The right-angle Néel wall as a one-constraint model

A domain wall in a thin magnetic film can have a narrow core and very wide tails. A harmonic model with one fixed amplitude gives both widths and the wall energy in closed form.

1. Film and conventions

The film has thickness t and the fourfold symmetry of a cubic crystal cut normal to a cube axis. Its easy axes are taken as the two cube axes in the plane. Its material parameters are assumed, so the numbers below belong to the model.

The magnetization has magnitude M, lies in the plane, is uniform through the thickness and depends on x alone. The x axis is normal to the wall and bisects the angle between the easy axes. The angle φ is measured from x and rises monotonically from −π/4 to π/4. The normal component m = cos φ therefore starts at 1/√2, reaches 1 at x = 0, and returns to 1/√2. Define

u(x) = m(x) − 1/√2, a = u(0) = 1 − 1/√2.

With exchange stiffness A and anisotropy constant K, use the scales

w = μ₀M²/2, d² = A/w, Q = K/w.

2. The three energies

All energies are per unit length of wall.

Exchange costs w t ∫ d² φ′² dx. Since m = cos φ, φ′² = u′²/(1 − m²).

Anisotropy has the density K cos²(φ − π/4) cos²(φ + π/4) = K (m² − 1/2)². This equals K u² (u + √2)².

The magnetic charge density is −M u′. With u(x) = ∫ (dk/2π) u_k exp(ikx), its stray-field energy is

w t ∫ (dk/2π) σ(k) |u_k|², σ(k) = 1 − (1 − exp(−|k|t))/(|k|t).

For |k|t ≪ 1, σ tends to |k|t/2. This linear dependence on |k| produces the logarithm.

3. The smallest model

Replace each term by its form in the tail, where u is small:
• 1/(1 − m²) becomes 2
• (u + √2)² becomes 2
• σ becomes |k|t/2

The modes then decouple:

E = w t ∫ (dk/2π) D(k) |u_k|², D(k) = 2d²k² + t|k|/2 + 2Q.

One condition ties them together: u(0) = ∫ (dk/2π) u_k = a. The Cauchy–Schwarz inequality gives the minimum:

E = w t a²/I, I = ∫ (dk/2π) 1/D(k), reached for u_k = a/(I D(k)).

For k > 0, factor D = 2d²(k + p)(k + q), where p < q and

p + q = t/(4d²), pq = Q/d².

Both numbers are real and distinct when t > 8d√Q. Partial fractions then give

I = (2/(πt)) · [(q + p)/(q − p)] · ln(q/p),

E = w (πt²/2) a² · [(q − p)/(q + p)] / ln(q/p).

This is the exact minimum of the harmonic model.

4. Core and tails

The same partial fractions give the profile:

u(x) = a [g(p|x|) − g(q|x|)] / ln(q/p),
g(z) = ∫₀^∞ cos y/(y + z) dy = −Ci(z) cos z + (π/2 − Si(z)) sin z.

Here Si and Ci are the sine and cosine integrals. For small z, g approaches −ln z − γ, where γ is Euler's constant. For large z, it approaches 1/z². Three regions follow when p ≪ q:

• Core, |x| up to about 1/q: u is close to its peak on the scale of the tails.
• Logarithmic tail, 1/q ≪ |x| ≪ 1/p: u ≈ a [ln(1/(p|x|)) − γ]/ln(q/p).
• Far region, |x| ≫ 1/p: u ≈ a/[p²x² ln(q/p)].

For Qd² ≪ t², the two lengths become 1/q ≈ 4d²/t and 1/p ≈ t/(4Q). Exchange against stray field sets the core. Anisotropy against stray field sets the end of the tail.

The condition t ≤ d gives qt < 1/4, so |k|t stays below 1/4 for all |k| up to q.

5. Numbers

Assume M = 1.7 × 10⁶ A/m, A = 2 × 10⁻¹¹ J/m, K = 200 J/m³ and t = 3 nm. Then:

d = 3.32 nm
Q = 1.10 × 10⁻⁴
core length 1/q = 14.7 nm
tail length 1/p = 6790 nm
ln(q/p) = 6.13
E = 3.57 × 10⁻¹³ J/m

The profile at four distances from the wall centre is:

x (nm) | u/a, closed form | u/a, logarithmic law
30 | 0.768 | 0.790
100 | 0.594 | 0.594
300 | 0.425 | 0.414
1000 | 0.251 | 0.218

The two columns differ by less than 0.05 in every row.

The distance |x| from the wall centre runs along a logarithmic axis in the plot of u/a, with M = 1.7 × 10⁶ A/m, A = 2 × 10⁻¹¹ J/m, K = 200 J/m³ and t = 3 nm held fixed. Between the core length 1/q and the tail length 1/p, the closed form falls nearly along the straight line of the logarithmic law. Inside the core the law rises above the peak value u = a, and shortly before 1/p it turns negative, while the closed form levels off towards zero.

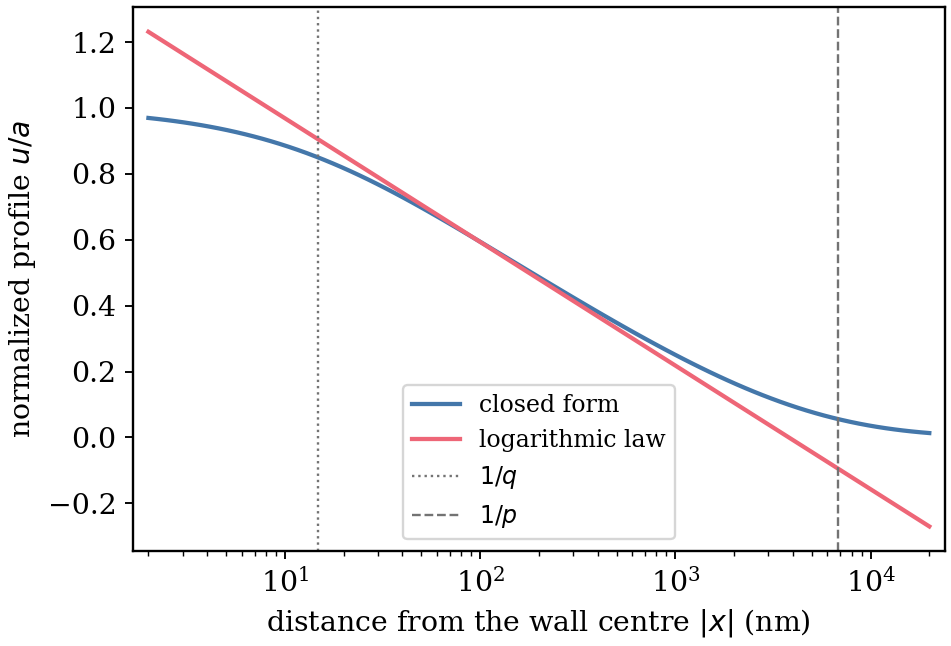

6. Comparison with the general statement

For a wall from −θ to θ in a soft film, with Qd² ≪ t² and t up to about d, the general leading-logarithm estimate is

E_log = w (πt²/2)(1 − cos θ)² / ln(t²/(Qd²)),

with a core of order d²/t and tails out to order t/Q. Here θ = π/4, so 1 − cos θ = a. The model gives the same prefactor and the same scaling of both lengths. Its logarithm tends to 2 ln(t/(4d√Q)).

The factor 4 in this logarithm drops out of the ratio E_log/E as Qd²/t² tends to zero, but slowly:

Qd²/t² | E_log/E
0.001 | 0.614
1 × 10⁻⁶ | 0.799
1 × 10⁻¹² | 0.900

For the film of section 5, E_log = 2.47 × 10⁻¹³ J/m, which is 0.691 of the model energy.

The model also bounds the nonlinear wall. Between the domain and the wall centre, 1/√2 ≤ m ≤ 1. Hence 1/(1 − m²) ≥ 2 and (u + √2)² ≥ 2, so the first two replacements can only lower the energy. Keeping the full σ(k) in D and integrating numerically gives

E_min = 3.54 × 10⁻¹³ J/m.

No wall that meets the premises of section 1 has less energy. Since E_log lies below E_min, the leading-logarithm estimate is too low for this film.

7. Other wall angles

Let 0 < θ ≤ π/2 and take the anisotropy density as K(m − cos θ)². With u = m − cos θ, the tail form of the exchange factor is 1/sin²θ, and

D(k) = d²k²/sin²θ + t|k|/2 + Q,
p + q = t sin²θ/(2d²), pq = Q sin²θ/d².

The energy formula of section 3 keeps its form, with a = 1 − cos θ. For Qd² ≪ t² sin²θ, q/p tends to t² sin²θ/(4Qd²). The wall angle thus enters the prefactor as (1 − cos θ)², while anisotropy and exchange enter the leading energy through the logarithm.